# Missing mass of a swollen resist film on a quartz microbalance

**Result.** A thin film of areal mass $m$, density $\rho_f$ and shear compliance $J'-iJ''$ lies between a quartz crystal and a liquid of density $\rho_l$ and viscosity $\eta$. Measured against the bare crystal in the same liquid, its apparent mass to first order in thickness is

$$m_{\rm app}=m\left(1-\frac{\omega\rho_l\eta J''}{\rho_f}\right).$$

## 1. Premises and conventions

- Fields vary as $e^{i\omega t}$. The axis $z$ is normal to the crystal and points from crystal to liquid. The crystal surface is $z=0$.
- Motion is pure shear, uniform in the plane and linear in amplitude. $v$ is the in-plane velocity and $\sigma$ the shear stress.
- The film has thickness $d$ and areal mass $m=\rho_f d$. Polymer and imbibed liquid move together as one medium.
- The film modulus is $G=G'+iG''$ with $G''\ge 0$. Its compliance is
$$J=\frac1G=\frac{G'-iG''}{|G|^2}=J'-iJ'',\qquad J''=\frac{G''}{|G|^2}\ge 0 .$$
- The liquid is Newtonian and fills the half-space above the film.
- Velocity and stress are continuous at each interface (no slip).
- The crystal is a lossless elastic plate with a free back face. Piezoelectric coupling is left out of the model.
- Film properties are constant during one frequency reading.

The load impedance at height $z$ is

$$Z=-\frac{\sigma}{v}.$$

Continuity of $v$ and $\sigma$ makes $Z$ continuous at the interfaces.

## 2. From load to frequency

The plate has thickness $h_q$, wave speed $c_q$ and impedance $Z_q=\rho_q c_q$. It occupies $-h_q<z<0$. A stress-free back face selects the displacement

$$u=A\cos[k_q(z+h_q)],\qquad k_q=\omega/c_q .$$

At $z=0$, with $G_q=\rho_qc_q^2$,

$$\sigma=-G_qk_qA\sin k_qh_q,\qquad v=i\omega A\cos k_qh_q .$$

Since $G_qk_q/\omega=Z_q$, the ratio $-\sigma/v$ is $-iZ_q\tan k_qh_q$. It must equal the load $Z_L$ at the surface:

$$\tan k_qh_q=\frac{iZ_L}{Z_q}.$$

Without load, $k_qh_q=n\pi$. The frequencies are then $f_n=nf_0$ with $f_0=c_q/2h_q$. Take $n$ odd, so that the two faces move in opposite directions.

With load, write the complex frequency as $f_n+\Delta f+i\Delta\Gamma$. The factor $e^{i\omega t}$ then decays for $\Delta\Gamma>0$. The phase becomes

$$k_qh_q=n\pi+\frac{\pi(\Delta f+i\Delta\Gamma)}{f_0}.$$

Premise: $|Z_L|\ll Z_q$. Expand the tangent about $n\pi$ to first order:

$$\Delta f+i\Delta\Gamma=\frac{if_0}{\pi Z_q}\,Z_L .\tag{1}$$

$Z_L$ may be evaluated at $\omega=2\pi f_n$. The shift of the argument is itself of first order in $Z_L/Z_q$, so it changes (1) at second order.

**Definition of apparent mass.** A rigid areal mass $m$ on a crystal without liquid obeys $-\sigma=i\omega m v$, so $Z_L=i\omega m$. Equation (1) gives

$$\Delta f=-\frac{f_0\omega m}{\pi Z_q}=-\frac{2f_0f_n}{Z_q}\,m .$$

This is Sauerbrey's law. Applied to any reading, it defines

$$m_{\rm app}=-\frac{Z_q}{2f_0f_n}\,\Delta f .$$

Now let $\Delta f$ and $\Delta\Gamma$ denote changes from the bare crystal in liquid to the coated crystal in the same liquid. Let $Z_l$ be the load of the liquid alone. Subtracting (1) for the two states gives

$$m_{\rm app}=\frac{{\rm Im}(Z_L-Z_l)}{\omega},\qquad
\Delta\Gamma=\frac{2f_0f_n}{Z_q}\,\frac{{\rm Re}(Z_L-Z_l)}{\omega}. \tag{2}$$

## 3. Load of the liquid alone

Momentum balance with $\sigma=\eta\,\partial_z v$ reads

$$\eta\,\partial_z^2v=i\omega\rho_l v .$$

The solution that decays away from the crystal is $v\propto e^{-\kappa z}$, with $\kappa=\sqrt{i\omega\rho_l/\eta}$ and ${\rm Re}\,\kappa>0$. Hence

$$Z_l=\eta\kappa=\sqrt{i\omega\rho_l\eta}=(1+i)\sqrt{\frac{\omega\rho_l\eta}{2}},\qquad Z_l^2=i\omega\rho_l\eta. \tag{3}$$

$Z_l$ has equal resistive and inertial parts. Its square is purely imaginary. This phase decides which part of $J$ enters the apparent mass.

## 4. Load of film plus liquid

Inside the film, momentum balance and the constitutive law are

$$\partial_z\sigma=i\omega\rho_f v,\qquad \partial_z v=i\omega J\sigma .$$

The second follows from strain $\partial_zu=J\sigma$ and $v=i\omega u$. Differentiate $Z=-\sigma/v$:

$$\partial_zZ=-\frac{\partial_z\sigma}{v}+\frac{\sigma\,\partial_zv}{v^2}
=-i\omega\rho_f+i\omega JZ^2 .$$

Let $y=d-z$ be the depth below the film–liquid interface. Then

$$\boxed{\;\frac{dZ}{dy}=i\omega\left(\rho_f-JZ^2\right),\qquad Z(y=0)=Z_l\;} \tag{4}$$

The crystal feels $Z_L=Z(y=d)$. To first order in $d$, the right side takes its value at $y=0$:

$$Z_L-Z_l=i\omega d\left(\rho_f-JZ_l^2\right). \tag{5}$$

Insert (3) and $J=J'-iJ''$:

$$JZ_l^2=i\omega\rho_l\eta(J'-iJ'')=\omega\rho_l\eta(J''+iJ').$$

Therefore

$$Z_L-Z_l=i\omega d\left(\rho_f-\omega\rho_l\eta J''\right)+\omega^2d\,\rho_l\eta J'. \tag{6}$$

The imaginary part of (6) in (2), with $d=m/\rho_f$, gives

$$\boxed{\;m_{\rm app}=m\left(1-\frac{\omega\rho_l\eta J''}{\rho_f}\right)\;} \tag{7}$$

The real part gives the film's contribution to the half-bandwidth:

$$\Delta\Gamma=\frac{2f_0f_n}{Z_q}\,m\,\frac{\omega\rho_l\eta J'}{\rho_f}. \tag{8}$$

$J''$ lowers the apparent mass. $J'$ broadens the resonance.

## 5. Size of the next term

For a uniform film, (4) integrates to

$$Z_L=Z_f\,\frac{Z_l+iZ_f\tan kd}{Z_f+iZ_l\tan kd},\qquad
k=\omega\sqrt{\rho_fJ},\quad Z_f=\frac{\omega\rho_f}{k}. \tag{9}$$

To obtain the second-order term, differentiate (4) once more:

$$\frac{d^2Z}{dy^2}=-2i\omega JZ\,\frac{dZ}{dy}=2\omega^2JZ\left(\rho_f-JZ^2\right).$$

Half of this, taken at $y=0$ and multiplied by $d^2$, is the next term in $Z_L$. Divided by the first-order term (5), it is

$$-i\omega d\,JZ_l .$$

In (9), thickness enters through $kd$ alone, with coefficients set by $Z_l/Z_f$. The expansion therefore rests on two premises: $|kd|\ll1$ and $\omega d|JZ_l|\ll1$.

## 6. Where the mass goes

The liquid exerts $\sigma=-Z_lv$ on the top of the film. To first order, this stress shears the film and changes the velocity across it:

$$v(d)=v(0)\left(1-i\omega d\,JZ_l\right).$$

The liquid is driven by $v(d)$. Referred to $v(0)$, its load is $Z_l-i\omega dJZ_l^2$. The film's inertia adds $i\omega\rho_fd$. The sum reproduces (5).

So the film's own inertia is counted in full. The deficit is a loss of inertial load from the liquid, because the top of the film moves differently from the crystal. The missing mass is

$$m-m_{\rm app}=\omega\rho_l\eta\,d\,J'' . \tag{10}$$

At fixed $d$ and $J''$ it does not depend on the film's density.

**Limits.**

- *Rigid film*, $J\to0$: $m_{\rm app}=m$.
- *Lossless elastic film*, $J''=0$: $m_{\rm app}=m$ to first order, while (8) still gives a broadening.
- *Viscous film*, $G=i\omega\eta_f$: then $J''=1/\omega\eta_f$ and
$$m_{\rm app}=m\left(1-\frac{\rho_l\eta}{\rho_f\eta_f}\right).$$
For $\rho_f=\rho_l$ and $\eta_f=\eta$ this vanishes. The "film" is then a slice of the liquid itself, and replacing liquid by the same liquid changes nothing.

**Bound.** From $(G'-G'')^2\ge0$ follows $|G|^2\ge2G'G''$. Hence $J''\le1/2G'$ for $G'>0$, and the missing fraction obeys

$$\frac{m-m_{\rm app}}{m}\le\frac{\omega\rho_l\eta}{2\rho_fG'} .$$

Equality requires $G''=G'$.

## 7. Film with a swelling profile

Let $\rho$ and $J$ depend on depth and stay bounded. Equation (4) still holds at each depth. Across a thin film $Z$ differs from $Z_l$ by a term of order $d$, so integration to first order gives

$$m_{\rm app}=\int_0^d\left[\rho(y)-\omega\rho_l\eta J''(y)\right]dy. \tag{11}$$

The missing mass depends on the integral of $J''$. The order of soft and stiff layers drops out at this order.

## 8. Consequence for liquid uptake

Let a dry film have thickness $h$ and density $\rho_p$. It swells to thickness $sh$ at fixed area, with no loss of polymer. Volumes add, and the imbibed liquid has density $\rho_l$. Then

$$d=sh,\qquad m=\rho_ph+\rho_l(s-1)h .$$

Subtract the dry mass from (7) and use (10):

$$m_{\rm app}-\rho_ph=\rho_lh\left[(s-1)-s\,\omega\eta J''\right]. \tag{12}$$

The true uptake is $\rho_lh(s-1)$. The fraction of it that goes missing is

$$\mu=\frac{s}{s-1}\,\omega\eta J'' . \tag{13}$$

The volume fraction of liquid in the film is $\phi=(s-1)/s$, so $\mu=\omega\eta J''/\phi$. Two conclusions follow.

- If $\omega\eta J''>\phi$, the swollen film reads lighter than the dry polymer it contains.
- Let $J''$ vary with $s$ during swelling. Differentiating (12) gives
$$\frac{dm_{\rm app}}{ds}=\rho_lh\left[1-\omega\eta\,\frac{d(sJ'')}{ds}\right].$$
The apparent mass falls during uptake when $\omega\eta\,d(sJ'')/ds>1$. A falling reading therefore does not by itself prove dissolution.

**Correction from the bandwidth.** By (7) and (8), one overtone supplies two readings for the three unknowns $m$, $dJ'$ and $dJ''$. If the ratio $\zeta=J''/J'$ is known, the missing mass is $\zeta$ times the mass equivalent of $\Delta\Gamma$:

$$m=\frac{Z_q}{2f_0f_n}\left(-\Delta f+\zeta\,\Delta\Gamma\right). \tag{14}$$

## 9. Numerical illustration

Take a model poly(4-hydroxystyrene) film swelling in aqueous tetramethylammonium hydroxide (TMAH) on a 5 MHz crystal at its fundamental, $n=1$. The dry thickness is given as 30 nm. All material parameters below are assumed; the results belong to this model.

| Assumed parameter | Value |
|---|---|
| swelling ratio $s$ | 1.5 |
| dry polymer density $\rho_p$ | 1200 kg/m³ |
| liquid density $\rho_l$ | 1000 kg/m³ |
| liquid viscosity $\eta$ | 0.001 Pa s |
| storage compliance $J'$ | 3 MPa⁻¹ |
| loss compliance $J''$ | 4 MPa⁻¹ |
| crystal impedance $Z_q$ | 8.8 × 10⁶ kg m⁻² s⁻¹ |

**Film.** The swollen thickness is 45 nm and the density $\rho_f=m/d$ is 1133 kg/m³. The true areal mass is 51 mg/m², of which 15 mg/m² is liquid.

**Premises of the expansion.** Here $|kd|$ is 0.11, $\omega d|JZ_l|$ is 0.040 and $|Z_L|/Z_q$ is 7.7 × 10⁻⁴.

**Apparent mass.** The missing fraction $\omega\rho_l\eta J''/\rho_f$ is 0.111. Equation (7) gives

| Quantity | True | Apparent |
|---|---|---|
| areal mass (mg/m²) | 51 | 45.3 |
| liquid uptake (mg/m²) | 15 | 9.35 |

The instrument reads $\Delta f$ = −258 Hz and $\Delta\Gamma$ = 24.1 Hz relative to the bare crystal in the liquid.

**Check against the full layer formula.** Equation (9) in (2) gives an apparent mass of 44.9 mg/m². It differs from the first-order value by less than a tenth of the missing mass.

The first-order apparent mass falls linearly with $J''$ and drops below the dry polymer mass at $J''$ = 10.6 MPa⁻¹; the full layer formula gets there at a somewhat smaller $J''$. Both are plotted for the swollen film of fixed thickness 45 nm at 5 MHz, with $J'$ = 3 MPa⁻¹ and the other parameters as in the table. The true mass stays the same throughout, so the growing gap below it is entirely missing mass.

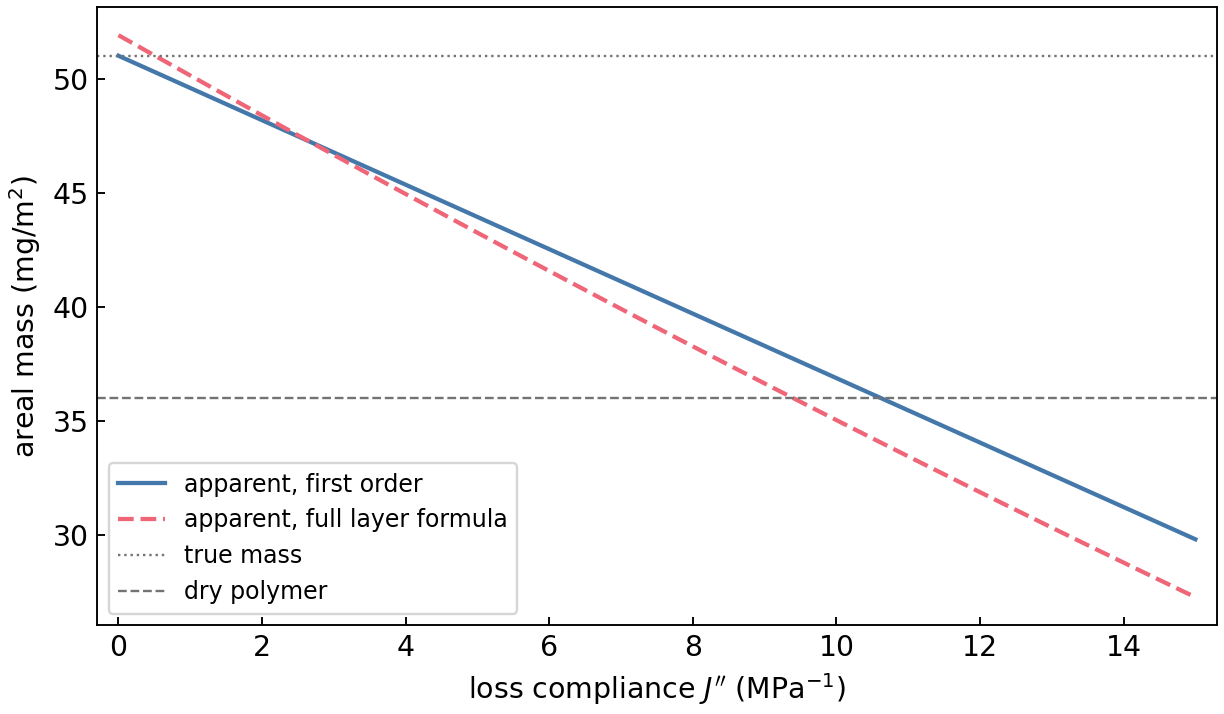

**Uptake.** The whole deficit falls on the liquid when the dry mass is subtracted. By (13), a fraction 0.377 of the uptake is missing, against 0.111 of the total mass. Equation (14) with $\zeta$ = 1.33 restores 51 mg/m², the true areal mass of the model film.